THERMAL VACANCIES IN THE GIBBS ENERGY OF A CRYSTAL
A statement with margin comments

THE STATEMENT

A crystal has N atoms of one species, one atom per site, at fixed temperature T and pressure p. It holds n vacancies, and each costs a formation Gibbs energy G_f = H_f − T S_f > 0. Minimising n G_f − T S_conf over n at fixed N gives the site fraction of vacancies c = n/(N + n) and, to first order in c, the vacancy parts of the Gibbs energy, the enthalpy and the heat capacity at constant pressure:

   c = exp(−G_f/kT)
   G = G_perfect − N kT c
   H_vac = N c H_f
   C_vac = N c [ H_f²/(kT²) + dH_f/dT ]

Here k is the Boltzmann constant, and all temperature derivatives are taken at fixed p. The comments derive these lines, give their forms to all orders in c, and test them on a model with one atom.

COMMENT 1, on "each costs G_f"

G_f compares two crystals with the same number of atoms: one with a vacancy at a specified site, and one without. The atom taken out is therefore still in the crystal, on a new regular site. For a periodic cell of M sites, with interactions between the periodic images left out, this reads

   G_f = G(M − 1 atoms, 1 vacancy) − [(M − 1)/M] G(M atoms, no vacancy).

G_f contains the relaxation of the neighbours, the change of the vibrations and the work p V_f, where V_f is the formation volume. It doesn't contain the entropy of choosing the site, which is counted separately in S_conf.

The premise of everything below is that n vacancies cost n G_f in every arrangement. Vacancies thus neither attract nor repel each other.

COMMENT 2, on "at fixed N"

Each new vacancy adds a site. With n vacancies there are N + n sites, so

   S_conf = k ln [ (N + n)! / (N! n!) ].

The number of sites is free to adjust; the number of atoms is not.

COMMENT 3: the smallest model, one atom and its gap

Number the sites in a fixed order and let site 1 hold an atom. Behind each atom comes a gap of m = 0, 1, 2, … vacancies before the next atom, or before the end of the list. An arrangement is then fully described by the list of its N gaps.

Take N = 1. There is one state for each m, with Gibbs energy m G_f above the perfect crystal. With z = exp(−G_f/kT) < 1 the sum over states is a geometric series:

   ξ = 1 + z + z² + … = 1/(1 − z).

The vacancy part of the Gibbs energy and the mean number of vacancies follow:

   −kT ln ξ = kT ln(1 − z)
   ⟨m⟩ = z d(ln ξ)/dz = z/(1 − z).

The ratio of mean vacancies to mean sites is ⟨m⟩/(1 + ⟨m⟩) = z. With c defined as this ratio, c = z holds to all orders.

A case in fractions: let G_f = kT ln 4, so z = 1/4. Then ξ = 4/3, ⟨m⟩ = 1/3 and c = 1/4. The Gibbs energy changes by kT ln(3/4) = −0.288 kT, whereas the first-order form gives −kT/4. At this large c the two differ visibly.

COMMENT 4: from one atom to N atoms

The gaps are independent, because the cost n G_f is the sum of the costs of the gaps. The sum over states of N atoms is therefore ξ^N, and

   G − G_perfect = N kT ln(1 − c)

for every N, from one atom upwards. The dimension of the lattice doesn't enter, since the arrangements are counted and their positions carry no energy.

If site 1 may also be vacant, one more gap stands in front of the first atom. The count with n vacancies becomes that of Comment 2, and the sum becomes ξ^(N+1). Per atom, the change is kT ln(1 − c)/N, which vanishes as N grows.

COMMENT 5, on "minimising": the general route gives the same function

Let y = n/N be the number of vacancies per atom. For large N, Stirling's formula turns n G_f − T S_conf into N f(y) with

   f(y) = y G_f − kT [ (1 + y) ln(1 + y) − y ln y ].

Its derivatives are

   f′(y) = G_f − kT ln[(1 + y)/y]
   f″(y) = kT/[y(1 + y)] > 0.

The zero of f′ is thus a minimum, and it lies at y/(1 + y) = exp(−G_f/kT). The left side is the site fraction c, so y = c/(1 − c), the same as ⟨m⟩ in the one-atom model.

Putting G_f = kT ln[(1 + y)/y] back into f cancels every term but one:

   f = −kT ln(1 + y) = kT ln(1 − c).

This is the one-atom result. Since ln(1 − c) = −c − c²/2 − …, its first term is the −kT c of the statement.

The vacancy part of the Gibbs energy per atom, in units of kT, is plotted against the site fraction c, in full and to first order. The two curves leave c = 0 with the same slope, and the full form then falls further and further below the straight line. The vertical line marks c = 1/4, the case in fractions of Comment 3.

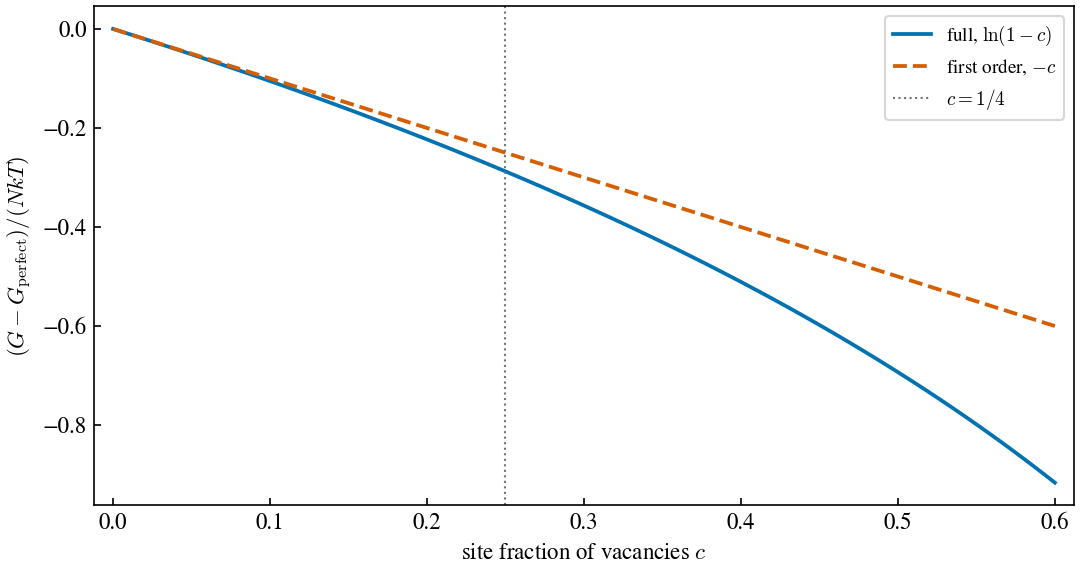

COMMENT 6: why the one-atom model is summed and not minimised

With N = 1 and site 1 occupied, each m has a single arrangement, so S_conf = 0. The minimum of m G_f then lies at m = 0 and gives no lowering at all, while the sum gives kT ln(1 − z). Minimisation picks one value of n and needs large N; the sum keeps all n and needs no such premise.

COMMENT 7, on "− N kT c": where did G_f go?

A first guess might be that the correction is N c G_f, which is positive. The entropy term removes it. At the minimum,

   T S_conf = n G_f − N kT ln(1 − c).

The first part cancels the cost n G_f. What remains is N kT ln(1 − c), which is negative. G_f survives only inside c.

COMMENT 8, on "H_vac = N c H_f"

The enthalpy follows from H = −T² ∂(G/T)/∂T. The same relation for one vacancy, ∂(G_f/T)/∂T = −H_f/T², gives

   ∂c/∂T = c H_f/(kT²).

Applied to N k ln(1 − c), this yields

   H_vac = N [c/(1 − c)] H_f = n H_f.

To first order it is N c H_f. For H_f > 0, the enthalpy is positive although the Gibbs energy is lowered, and to first order its size is H_f/kT times that of the lowering.

COMMENT 9, on "C_vac": two terms from one product

Differentiate H_vac = N y H_f. Both factors depend on T, and y = c/(1 − c) gives ∂y/∂T = y(1 + y) H_f/(kT²). Hence

   C_vac = N y [ (1 + y) H_f²/(kT²) + dH_f/dT ].

To first order, y becomes c and 1 + y becomes 1, which is the line in the statement.

The one-atom model shows what the first term means. The variance of m is z d⟨m⟩/dz = z/(1 − z)² = y(1 + y). The first term is this variance times H_f²/(kT²): the response of the number of vacancies to heating. The second term is the change of the enthalpy of vacancies already present.

H_f and S_f can't be given separate temperature dependences, because dH_f/dT = T dS_f/dT. A constant H_f goes with a constant S_f.

COMMENT 10: numbers for a model of copper at 1350 K

The vacancy parameters are assumed, so the results belong to the model. At this temperature let H_f = 1.2 eV, S_f = 2 k and dH_f/dT = 0.5 k, all three assumed. Then

   kT = 0.1163 eV
   G_f = H_f − T S_f = 0.9673 eV
   c = exp(−G_f/kT) = 2.45 × 10⁻⁴
   H_f/kT = 10.3

The full forms and the first-order forms compare as follows, per atom. Six figures are printed so that the difference can be seen.

   Vacancies per atom
      full: 2.44846 × 10⁻⁴
      first order: 2.44786 × 10⁻⁴
   Gibbs energy, in meV
      full: −0.0284804
      first order: −0.0284769
   Enthalpy, in meV
      full: 0.293815
      first order: 0.293743
   Heat capacity, in units of k
      full: 0.0261808
      first order: 0.0261680

In each pair the two values differ by less than 1/1000. In the heat capacity, the term with dH_f/dT is less than 1/100 of the term with H_f².

COMMENT 11: what changes if the number of sites is held

Consider M fixed sites that exchange atoms with a reservoir of chemical potential μ. Let μ_perfect = G_perfect/N. An arrangement with N atoms and n = M − N vacancies has

   (Gibbs energy) − μN = N(μ_perfect − μ) + n G_f.

Each atom thus carries the weight exp[(μ − μ_perfect)/kT], and each vacancy the weight z.

If the reservoir is set to μ_perfect, an atom has weight 1 and the vacancy fraction is z/(1 + z). This agrees with c = z to first order and departs from it at second order.

The departure comes from the choice of μ. The crystal with its own equilibrium vacancies has, from Comment 4,

   μ = ∂G/∂N = μ_perfect + kT ln(1 − z).

With this μ, an atom has weight 1 − z and a vacancy has weight z. The weights add up to 1, and the vacancy fraction is z. Fixed atoms and fixed sites then agree to all orders.

COMMENT 12: the effect on a phase boundary

Vacancies lower the chemical potential of the crystal by kT c to first order. Let a second phase of the same substance, modelled without a vacancy term, have an entropy per atom larger than that of the perfect crystal by Δs. Let the two curves μ(T) cross at T₀ when vacancies are left out. Near T₀, the second phase lies at −Δs (T − T₀) relative to the perfect crystal. The crystal with vacancies lies at −kT₀ c. Equating the two gives

   T − T₀ = kT₀ c/Δs.

The crystal remains the stable phase up to a slightly higher temperature. With T₀ = 1350 K and a constant Δs = 1.2 k, both assumed, the boundary of the model moves up by 0.275 K.